\section*{Electron--hole annihilation at the boundary with an over-erased neighbour}

\subsection*{Model and sign conventions}

A charge-trap film runs without a break along a vertical string. The programmed cell fills the part $x<0$ with trapped electrons of density $n_0$. Its over-erased neighbour fills the part $x>0$ with trapped holes of density $p_0$. Both are areal densities, that is, charges per unit area of film, summed over the film thickness. The film is uniform around the string, so the densities $n(x,t)$ and $p(x,t)$ depend on the axial position $x$ and the time $t$.

The model rests on these premises:
\begin{itemize}
\item Electrons and holes move from trap to trap with the same constant diffusivity $D$; drift in the electric field is left out.
\item An electron and a hole that meet annihilate at once, one for one, so that $np=0$ everywhere.
\item Both regions are half-infinite, and no charge leaves through the oxides.
\end{itemize}

The quantity sought is the early loss $M(t)$, the drop in the net number of electrons at $x<0$, per unit width of the boundary:
\begin{equation}
M(t)=\int_{-\infty}^{0}\bigl[n_0-(n-p)\bigr]\,dx .
\label{eq:defM}
\end{equation}
With $q>0$ the elementary charge, the net charge that crosses $x=0$ towards the neighbour is $-qM$, of magnitude $qM$.

The reference case is an empty neighbour, $p_0=0$. The electrons then spread as $n=\tfrac12 n_0\,\mathrm{erfc}\bigl(x/(2\sqrt{Dt})\bigr)$. Their flux at $x=0$ is $\tfrac12 n_0\sqrt{D/(\pi t)}$, and its time integral is
\begin{equation}
M_{\mathrm{empty}}=n_0\sqrt{\frac{Dt}{\pi}} .
\label{eq:empty}
\end{equation}

\subsection*{A wrong attempt: the front pinned at the boundary}

\textbf{The derivation in this section is wrong, and so is its result.}

Electrons and holes first meet at $x=0$. Since they annihilate there, the attempt sets both densities to zero at that place for all later times:
\begin{equation}
n(0,t)=0,\qquad p(0,t)=0 \qquad\text{(wrong if } n_0\neq p_0\text{)} .
\label{eq:pin}
\end{equation}
Each side becomes a half-space with an absorbing end. The solutions of the diffusion equation are
\begin{equation}
n=n_0\,\mathrm{erf}\!\left(\frac{-x}{2\sqrt{Dt}}\right)\ (x<0),\qquad
p=p_0\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right)\ (x>0) .
\label{eq:wrongprofiles}
\end{equation}
The electron flux into the boundary is $-D\,\partial n/\partial x=n_0\sqrt{D/(\pi t)}$. Integration over time gives
\begin{equation}
M_{\mathrm{wrong}}=2n_0\sqrt{\frac{Dt}{\pi}} .
\label{eq:wrong}
\end{equation}
The attempt concludes that a hole-filled neighbour doubles the early loss, whatever its hole density.

\subsection*{The symptom}

Count the holes as well. By \eqref{eq:wrongprofiles}, the hole flux into the boundary from the right has magnitude $p_0\sqrt{D/(\pi t)}$, so the number of holes consumed is $2p_0\sqrt{Dt/\pi}$. The number of electrons consumed is $2n_0\sqrt{Dt/\pi}$. Annihilation pairs them one for one, yet the difference is
\begin{equation}
2(n_0-p_0)\sqrt{\frac{Dt}{\pi}} .
\label{eq:missing}
\end{equation}
For $n_0>p_0$ this many electrons per unit width vanish without a partner. Net charge is not conserved.

The limit $p_0\to0$ shows the same fault. Result \eqref{eq:wrong} stays at $2n_0\sqrt{Dt/\pi}$, twice the loss \eqref{eq:empty} to an empty neighbour.

The time dependence gives no warning, since \eqref{eq:wrong} and \eqref{eq:empty} both grow as $\sqrt t$. The charge balance does.

\subsection*{The faulty line}

The fault is in \eqref{eq:pin}. Both densities do vanish at the recombination front, but the front need not stay at $x=0$. If more electrons than holes arrive there, the surplus electrons find no partner. They survive, pass $x=0$ and meet holes further on. The front therefore moves into the side with the lower density.

Let the front be at $x=s(t)$. Equal consumption requires equal fluxes from its two sides:
\begin{equation}
-D\left.\frac{\partial n}{\partial x}\right|_{s^-}
= D\left.\frac{\partial p}{\partial x}\right|_{s^+} .
\label{eq:balance}
\end{equation}
The pinned profiles have slopes in the ratio $n_0:p_0$ at $x=0$, so they meet this condition if and only if $n_0=p_0$.

\subsection*{The mended derivation}

\paragraph{Step 1: remove the recombination term.} Let $G(x,t)$ be the annihilation rate per unit area. It enters both balances equally:
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-G,\qquad
\frac{\partial p}{\partial t}=D\frac{\partial^2 p}{\partial x^2}-G .
\end{equation}
Subtraction cancels $G$, wherever the front may be. The net density $u=n-p$ obeys
\begin{equation}
\frac{\partial u}{\partial t}=D\frac{\partial^2 u}{\partial x^2},\qquad
u(x,0)=\begin{cases} n_0, & x<0\\ -p_0, & x>0 .\end{cases}
\label{eq:u}
\end{equation}
The equal diffusivities are needed here: with two different values the right-hand side would not combine into a single derivative of $u$.

\paragraph{Step 2: solve for the net density.} The bounded solution is
\begin{equation}
u(x,t)=\frac{n_0-p_0}{2}-\frac{n_0+p_0}{2}\,
\mathrm{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right) .
\label{eq:sol}
\end{equation}
It tends to $n_0$ far to the left and to $-p_0$ far to the right. Because $np=0$, the separate densities follow from its sign: $n=u$ and $p=0$ where $u>0$, and $p=-u$ and $n=0$ where $u<0$.

\paragraph{Step 3: locate the front.} The front is the place where $u=0$. Write $s=2\xi\sqrt{Dt}$. Then \eqref{eq:sol} gives
\begin{equation}
\mathrm{erf}\,\xi=\frac{n_0-p_0}{n_0+p_0},
\qquad\text{or}\qquad
\mathrm{erfc}\,\xi=\frac{2p_0}{n_0+p_0} .
\label{eq:front}
\end{equation}
With $x$ counted positive into the hole side, $\xi>0$ for $n_0>p_0$ and $\xi<0$ for $n_0<p_0$. At the original boundary $u(0,t)=(n_0-p_0)/2$, which is the value that the wrong attempt had replaced by zero.

\paragraph{Step 4: obtain the loss.} The net flux through $x=0$ is
\begin{equation}
-D\left.\frac{\partial u}{\partial x}\right|_{0}
=\frac{n_0+p_0}{2}\sqrt{\frac{D}{\pi t}} ,
\end{equation}
and its time integral is
\begin{equation}
M=(n_0+p_0)\sqrt{\frac{Dt}{\pi}}
=\left(1+\frac{p_0}{n_0}\right)M_{\mathrm{empty}} .
\label{eq:right}
\end{equation}
The net charge that crosses the original boundary thus has magnitude $q(n_0+p_0)\sqrt{Dt/\pi}$ per unit width. For $n_0\ge p_0$ no holes enter $x<0$, and $M$ is the number of electrons lost there. For $n_0<p_0$, $M$ is by \eqref{eq:defM} the number of electrons lost there plus the number of holes present there at time $t$.

\paragraph{Step 5: check the balance.} The flux of $u$ at the front is $\tfrac12(n_0+p_0)\sqrt{D/(\pi t)}\,e^{-\xi^2}$. Since $n=p=0$ there, the motion of the front adds no further supply. The number of annihilated pairs per unit width is therefore
\begin{equation}
A=(n_0+p_0)\sqrt{\frac{Dt}{\pi}}\;e^{-\xi^2}=M e^{-\xi^2} .
\label{eq:pairs}
\end{equation}
For $n_0>p_0$, the electrons that crossed $x=0$ without being annihilated sit between $0$ and $s$:
\begin{equation}
\int_0^{s}n\,dx=M\left(1-e^{-\xi^2}\right) .
\end{equation}
The two parts add up to $M$, and the hole side has lost $A$ holes. No charge is missing.

\subsection*{The size of the error}

Division of \eqref{eq:wrong} by \eqref{eq:right} gives
\begin{equation}
\frac{M_{\mathrm{wrong}}}{M}=\frac{2n_0}{n_0+p_0},\qquad
\frac{M_{\mathrm{wrong}}-M}{M}=\frac{n_0-p_0}{n_0+p_0}=\mathrm{erf}\,\xi .
\label{eq:error}
\end{equation}
The relative error is the error function of the scaled front position. It vanishes when the front stays at the boundary and changes sign with the direction of the front.

\begin{center}
\begin{tabular}{cccc}
\hline
$p_0/n_0$ & $\xi$ & $M/M_{\mathrm{empty}}$ & $M_{\mathrm{wrong}}/M$\\
\hline
1/4 & 0.595 & 5/4 & 8/5\\
1/2 & 0.305 & 3/2 & 4/3\\
1 & 0 & 2 & 1\\
2 & −0.305 & 3 & 2/3\\
\hline
\end{tabular}
\end{center}

\subsection*{Numbers for a silicon-rich nitride film}

Take a model film of silicon-rich nitride with shallow traps at 125 $^\circ$C, or 398.15 K. Its diffusivity is modelled as
\begin{equation}
D=D_0\exp\!\left(-\frac{E_a}{k_BT}\right)
\label{eq:arr}
\end{equation}
with an assumed prefactor $D_0$ of 10⁻⁶ cm$^2$/s and an assumed activation energy $E_a$ of 0.8 eV. This gives a $D$ of 0.00747 nm$^2$/s. After a bake of 3600 s, $\sqrt{Dt}$ is 5.19 nm.

The assumed densities are 8 × 10¹² cm$^{-2}$ for the electrons and 2 × 10¹² cm$^{-2}$ for the holes. Each region has an assumed axial length $L$ of 30 nm, and the film has an assumed circumference of 250 nm, which is the width of the boundary. The cell then starts with 600 electrons. All results below belong to this model.

Equation \eqref{eq:front} gives $\xi$ as 0.595, so the front has moved 6.17 nm into the hole side. The two derivations compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Pinned front (wrong) & Moving front\\
\hline
Electrons lost by the cell & 117 & 73.2\\
Share of the cell's electrons (\%) & 19.5 & 12.2\\
Electrons annihilated & 117 & 51.3\\
Holes annihilated & 29.3 & 51.3\\
\hline
\end{tabular}
\end{center}

The pinned front overstates the loss by 43.9 electrons, or 60 \% of the correct value. Its bookkeeping leaves 87.8 annihilated electrons without a hole. In the mended account, the 73.2 electrons that leave the cell divide into 51.3 annihilated and 21.8 still trapped between the original boundary and the front.

Where do the surplus electrons sit after the bake? The plot shows the net density $u=n-p$, divided by $n_0$, from both derivations after 3600 s at 125 $^\circ$C, with $n_0$ fixed at 8 × 10¹² cm$^{-2}$ and $p_0$ at 2 × 10¹² cm$^{-2}$. The correct curve is still positive at $x=0$ and reaches zero only 6.17 nm inside the hole side, with the surplus electrons in between, whereas the pinned curve is forced to zero at the original boundary.

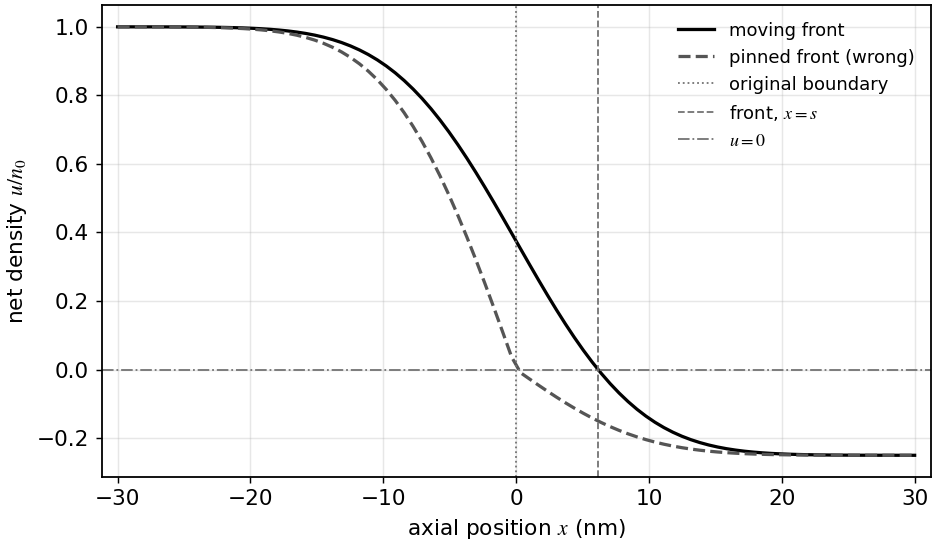

The half-infinite premise can be checked from \eqref{eq:sol}. At $x=-L$ the electron density lies below $n_0$ by the fraction
\begin{equation}
\frac{n_0+p_0}{2n_0}\,\mathrm{erfc}\!\left(\frac{L}{2\sqrt{Dt}}\right),
\end{equation}
which is 2.70 × 10⁻⁵ here. At $x=L$ the hole density lies below $p_0$ by the fraction obtained with $2p_0$ in the denominator, which is 1.08 × 10⁻⁴.

\subsection*{Consequences for data analysis}

Suppose that a loss obeying \eqref{eq:right} is fitted with \eqref{eq:wrong} and known densities. The fitted diffusivity $D'$ satisfies $2n_0\sqrt{D'}=(n_0+p_0)\sqrt{D}$, hence
\begin{equation}
\frac{D'}{D}=\left(\frac{n_0+p_0}{2n_0}\right)^2 .
\end{equation}
For the densities above the ratio is 0.391.

A temperature series does not reveal the slip. With densities independent of temperature, \eqref{eq:arr} makes both $M$ and $M_{\mathrm{wrong}}$ proportional to $\exp[-E_a/(2k_BT)]$. Both show the apparent activation energy $E_a/2$, and their ratio \eqref{eq:error} contains neither time nor temperature.

A series in the neighbour's hole density does reveal it. At fixed $n_0$, $D$ and $t$, the loss \eqref{eq:right} rises linearly with $p_0$ with slope $\sqrt{Dt/\pi}$, whereas \eqref{eq:wrong} stays constant. Extrapolation of the correct line to $p_0=0$ returns the loss to an empty neighbour.